Shielding between two redundant vias on one plate

1. Statement

Two vias land on one circular metal plate of radius R, and a void lies under each. The voids have the same radius a, their centres are a distance s apart, and the point midway between them is the centre of the plate. No current flows. The rims of the voids are at zero stress, and the edge of the plate is held at a tension σ₀. In steady diffusion, for a ≪ s ≪ R, each void gains volume at the fraction

f ≈ f₀ = ln(R/a) / ln(R²/(as))   (1)

of the rate of a lone void of the same radius at the centre of the same plate.

The volume gained per unit time is Q₁ for the lone void and Q₂ for each void of the pair:

Q₁ = 2πK/L₁,   Q₂ = 2πK/L₂,   K = hDΩσ₀/(kT).   (2)

Here h is the thickness of the plate, D the effective atomic diffusivity, Ω the atomic volume, k Boltzmann's constant and T the temperature. The pure numbers L₁ and L₂ are fixed by the geometry, so K cancels from f = Q₂/Q₁ = L₁/L₂. For the lone void L₁ = ln(R/a). For the pair, L₂ approaches

L₀ = ln(R²/(as)) = ln(R/a) + ln(R/s).

With ε = a/s and δ = (s²/4 + a²)/R², and for voids that touch neither each other nor the edge, the remainder obeys

ln(1 − δ) − ½ ln(1 + 4ε²) ≤ L₂ − L₀ ≤ ln(1 + δ).   (3)

Both bounds vanish as a/s and s/R tend to zero, which is the meaning of the sign ≈ in (1).

Three consequences follow from (1). First, 0 < ln(R/s) < ln(R/a), so f₀ lies between 1/2 and 1: each void grows more slowly than a lone void, while the two together gain more volume than a lone void. Second, 2/L₀ = 1/ln(R/√(as)), so the pair gains volume like a single central void of radius √(as). Third, f₀ tends to 1/2 as R grows at fixed a and s, and in that limit the two voids share the rate of one.

Example. Take two tungsten plugs 2 µm apart on an aluminium plate of radius 50 µm, with a void of radius 200 nm under each. No property of either metal enters the fraction. The logarithms are L₁ = 5.521 and L₀ = 8.740, and

f₀ = 0.632.

By (3), f differs from f₀ by at most 0.23 percent. The pair gains volume 1.26 times as fast as a lone void, like a single void of radius 632 nm. The table gives f₀, and the bounds on f that follow from (3), for four spacings at the same a and R.

s (µm) | f₀ | lower bound on f | upper bound on f
1 | 0.5853 | 0.5853 | 0.5900
2 | 0.6317 | 0.6317 | 0.6332
5 | 0.7057 | 0.7055 | 0.7062
10 | 0.7743 | 0.7732 | 0.7755

For absolute rates, take a model metal plate at T = 450 K with the assumed parameters h = 500 nm, D = 10⁻¹⁶ m²/s, Ω = 0.02 nm³ and σ₀ = 50 MPa. In this model a lone void gains 9160 nm³/s, and each void of the pair at s = 2 µm gains 5790 nm³/s, with L₀ used for L₂.

2. Model and conventions

Geometry. Each void is a circular cylinder through the whole thickness of the plate. The plugs fix where the voids lie. Neither the plugs nor the faces of the plate pass atoms, and all fields are uniform through the thickness. A point of the plate is written z = x + iy. The edge is |z| = R, and the voids are centred at z = c and z = −c, with c = s/2. The conditions a < c and c + a < R keep the voids apart and inside the plate.

Transport. The stress σ, positive in tension, sets the chemical potential of an atom, μ = μ₀ − Ωσ, where μ₀ is the value at zero stress. The atoms have number density 1/Ω. The temperature is uniform, and D is uniform, isotropic and independent of stress. The number of atoms crossing unit area in unit time is

J = −(D/(ΩkT)) ∇μ = (D/(kT)) ∇σ.   (4)

Atoms therefore move toward higher tension. In the steady state ∇·J = 0, so ∇²σ = 0 in the metal.

Boundaries. The surface energy is set to zero, and σ = 0 on the rim of a void. The edge of the plate takes up atoms at the fixed tension σ₀ > 0. Each atom that leaves a rim adds Ω to the volume of that void. The rates are those of the steady field around circular voids of the stated radius.

It is convenient to use the fraction of the tension that is relieved, u = 1 − σ/σ₀. It satisfies

∇²u = 0 in the metal,   u = 1 on the rims,   u = 0 on the edge.   (5)

Let n be the unit normal on a rim, pointing from the void into the metal, and let dl be the element of length along the rim. By (4), a void gains volume at the rate

Q = Ωh ∮ J·n dl = KΦ,   Φ = −∮ (∂u/∂n) dl.   (6)

Φ is called the flux of the void. Writing Φ = 2π/L defines the numbers L₁ and L₂ of (2).

Concentric ring. Let u = 1 on a circle of radius r₁ and u = 0 on a concentric circle of larger radius r₂. The radial Laplace equation, d(r du/dr)/dr = 0, gives

u = ln(r₂/r)/ln(r₂/r₁),   Φ = 2π/ln(r₂/r₁).   (7)

The lone void is the case r₁ = a, r₂ = R, so L₁ = ln(R/a).

Symmetry. For the pair, the half-turn z → −z leaves problem (5) unchanged. Its solution is unique, so u(−z) = u(z), and the two voids have the same flux. It remains to find L₂.

3. First derivation: sources, images and reciprocity

The method is to build a harmonic function of known flux and to compare it with u by Green's second identity.

Step 1. One source in the disc. For a real number b with |b| < R, define

G(z, b) = ln( |R² − bz| / (R|z − b|) ).   (8)

This is a logarithmic source at z = b together with an image of opposite sign at z = R²/b. The image lies outside the plate, and it is absent for b = 0. The logarithm of the modulus of an analytic function is harmonic wherever that function is finite and nonzero, so G is harmonic in the disc except at b. Expanding the squared moduli gives

|R² − bz|² − R²|z − b|² = (R² − b²)(R² − |z|²).

The right side vanishes on |z| = R, so G = 0 on the edge. The term −ln|z − b| has flux 2π through any circle in the disc that encloses b. By the divergence theorem, the rest of G adds nothing to that flux, and G has no flux through a circle in the disc that leaves b outside.

Step 2. Two sources. Put one source at the centre of each void:

U(z) = G(z, c) + G(z, −c) = ln( |R⁴ − c²z²| / (R²|z − c||z + c|) ).   (9)

U is harmonic in the metal, vanishes on the edge, is even in z, and has flux 2π through each rim.

Step 3. The value on a rim. On the right-hand rim z = c + a e^(iθ), where θ is the angle about the centre of that void. There |z − c| = a and |z + c| = s|1 + ε e^(iθ)|, so

U = ln(R²/(as)) − ln|1 + ε e^(iθ)| + ln|1 − c²z²/R⁴|.   (10)

The first term is L₀. Of this, ln(R/a) comes from the void's own source and ln(R/s) from its neighbour's. The other two terms vary around the rim, so U is not a constant multiple of u, and a further step is needed to obtain the flux of u.

Step 4. Reciprocity. Both u and U are harmonic in the metal. By Green's second identity, the integral of u ∂U/∂n − U ∂u/∂n over the whole boundary vanishes, with the normal pointing into the metal throughout. The edge contributes nothing, because both functions are zero on it. The two rims contribute equally, because both functions are even. The integral over one rim is therefore zero by itself.

On that rim u = 1, and the integral of ∂U/∂n is −2π. With the flux density g = −∂u/∂n, the identity becomes

∮ U g dl = 2π.

By definition ∮ g dl = Φ = 2π/L₂. Dividing one relation by the other gives

L₂ = ∮ U g dl / ∮ g dl.   (11)

Step 5. Bounds. By the maximum principle, 0 ≤ u ≤ 1 in the metal. Since u = 1 on the rim, u cannot increase on moving into the metal, and g ≥ 0. Equation (11) thus makes L₂ an average of U over the rim with a weight that is nowhere negative. It lies between the least and the greatest value of (10).

On the rim, |1 + ε e^(iθ)| lies between 1 − ε and 1 + ε. Also |z| ≤ c + a, so |1 − c²z²/R⁴| lies between 1 − η and 1 + η, where η = c²(c + a)²/R⁴ < 1. Hence

ln(1 − η) − ln(1 + ε) ≤ L₂ − L₀ ≤ ln(1 + η) − ln(1 − ε).   (12)

As a/s and s/R tend to zero, so do ε and η, and L₂ − L₀ tends to zero. Then f = L₁/L₂ takes the form (1). The shielding is the term ln(R/s): the neighbour supplies part of the relief on each rim, so a weaker source suffices to bring the rim to zero stress.

For the example, (12) gives 0.6242 ≤ f ≤ 0.6387.

4. Second derivation: conformal mapping and Dirichlet's principle

The method is to map the two voids onto a single hole and to enclose the resulting region between concentric rings. It uses no result of Section 3.

Step 1. The map. Set w = z². The points z and −z have the same image, and u has the same value at both. Thus v(w) = u(√w) is a single-valued function, whichever root is taken. The map is conformal except at z = 0, so v is harmonic in the image of the metal except possibly at w = 0. There v is bounded, and an isolated singularity of a bounded harmonic function is removable. So v is harmonic at w = 0 as well.

The edge maps onto the circle |w| = R², on which v = 0. The right-hand void lies in the half-plane x > 0, where the map is one-to-one, so its image is a single hole bounded by a simple closed curve. The left-hand void has the same image. On the rim of this hole v = 1.

Step 2. The flux is preserved. The map multiplies lengths along the rim by |dw/dz| and divides normal derivatives by the same factor. The flux of v from the hole therefore equals the flux of u from one void, Φ = 2π/L₂. The problem has become that of one hole in a disc of radius R².

Step 3. The shape of the hole. Squaring z = c + a e^(iθ) and using 2c = s gives

w = c² + as e^(iθ) + a² e^(2iθ).

Measure w from the point w₀ = c² + a². Since e^(2iθ) − 1 = 2i e^(iθ) sin θ,

w − w₀ = a e^(iθ) (s + 2ia sin θ),   |w − w₀| = as √(1 + 4ε² sin²θ).   (13)

The factor s + 2ia sin θ has a positive real part, so the rim winds once around w₀, and w₀ lies inside the hole. By (13), the hole contains the disc of radius as about w₀ and is contained in the disc of radius as √(1 + 4ε²) about w₀.

The outer circle is centred on the origin. Its distance from w₀ ranges from R² − w₀ = R²(1 − δ) to R² + w₀ = R²(1 + δ).

Step 4. Flux as a minimum. Consider any ring-shaped region, with a harmonic function v equal to 1 on the inner boundary and 0 on the outer one. Green's first identity turns the area integral of |∇v|² into a boundary integral. The outer boundary contributes nothing, and the inner one gives the flux:

∫ |∇v|² dA = −∮ v (∂v/∂n) dl = Φ.   (14)

Dirichlet's principle states that v makes this integral least among all continuous, piecewise smooth functions with the same boundary values.

Now let a narrower ring lie within a wider one and surround the same hole. Take the harmonic solution of the narrower ring and continue it by the constant 1 inward and by the constant 0 outward. The continued function has the boundary values required for the wider ring. Its integral is still the flux of the narrower ring, because the constant parts have no gradient. By Dirichlet's principle, the flux of the wider ring cannot exceed this value. In terms of L = 2π/Φ, widening a ring cannot decrease L.

Step 5. Comparison with concentric rings. By Step 3, the image of the metal lies within the ring about w₀ with radii as and R²(1 + δ). It contains the ring about w₀ with radii as √(1 + 4ε²) and R²(1 − δ). Applying (7) to these two rings gives

ln[ R²(1 − δ) / (as √(1 + 4ε²)) ] ≤ L₂ ≤ ln[ R²(1 + δ) / (as) ].   (15)

If the radii of the narrower ring are not in increasing order, the left side is not positive, and the inequality still holds because L₂ > 0 by (14).

Subtracting L₀ from (15) gives (3). As a/s and s/R tend to zero, both comparison rings approach the ring with radii as and R², and (1) follows. In this derivation R² appears as the radius of the mapped plate, and the product as appears as the radius a multiplied by the magnification |dw/dz| = s at the centre of a void.

For the example, (15) gives 0.6317 ≤ f ≤ 0.6332.

5. What each route assumes

Both routes rest on the premises of Section 2: steady diffusion in two dimensions with constant coefficients, circular voids through the whole thickness at zero stress, and an edge at fixed tension. Both take the lone void from (7). The bounds (12) and (15) require a < c and c + a < R. The condition a ≪ s ≪ R enters at the last step of each route, where it closes the bounds onto L₀.

The first route assumes that the source function of the plate is known. This is where the circular edge is used, since one image then makes G vanish on it. The route also uses superposition, and it needs the same stress on both rims so that the maximum principle fixes the sign of g.

It can do without the half-turn symmetry. Let two voids of radii a and a′ and fluxes Φ and Φ′ be centred on the x axis, a distance s apart, with their midpoint a distance d from the centre of the plate. For a, a′ ≪ s ≪ R − d, the factor |R² − bz|/R in (8) approaches R* = (R² − d²)/R on both rims. Apply Green's identity to u and each source separately. In each case the sum over both rims of ∮ G g dl equals 2π, so to leading order

Φ ln(R*/a) + Φ′ ln(R*/s) = 2π,
Φ ln(R*/s) + Φ′ ln(R*/a′) = 2π.   (16)

Subtraction gives Φ/Φ′ = ln(s/a′)/ln(s/a), so the larger void gains volume faster. For equal radii Φ = 2π/ln(R*²/(as)), while a lone void at the same place has Φ = 2π/ln(R*/a). Equation (1) then holds with R* in place of R. Since R*/R = 1 − d²/R², equation (1) as written also covers a displaced pair with d ≪ R.

The second route assumes the half-turn symmetry from its first step, since v is single-valued because u is even. The voids must be equal and placed opposite each other about the centre. The route needs no source function and no superposition; it uses the conformal invariance of the flux and Dirichlet's principle.

It can do without the circular edge. Let the outline be unchanged by the half-turn and lie between concentric circles of radii R₋ and R₊, the smaller of which encloses both voids. The comparison of Step 5 then gives (15) with R₋² − w₀ in place of R²(1 − δ) on the left and R₊² + w₀ in place of R²(1 + δ) on the right.

The two routes control the remainder differently. To leading order in the small quantities, the interval (12) has width 2ε + 2η, which is of first order in a/s and of fourth order in s/R. The interval (15) has width 2ε² + 2δ, which is of second order in each. For the centred pair in the circular plate both hold at once, so L₂ lies in their overlap. In the example the widths are 0.20 and 0.020, and the second interval lies inside the first.

How does the shielding change with the spacing, and which route fixes it more closely? The plot shows f₀ and the bounds on f from (12) and (15) against s, at a = 200 nm and R = 50 µm: the shielding weakens as the voids move apart, and the bounds open where s approaches either the size of a void or the radius of the plate. The second route gives the narrower interval at small spacings and the first at large ones, with the change near ε = δ, that is, at s ≈ (4aR²)^(1/3) = 13 µm.

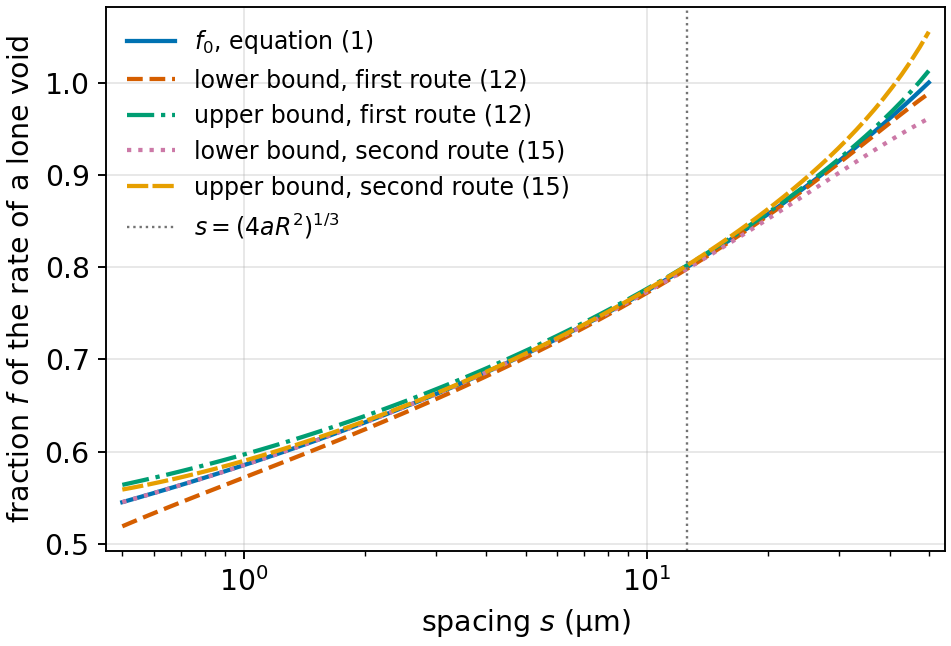

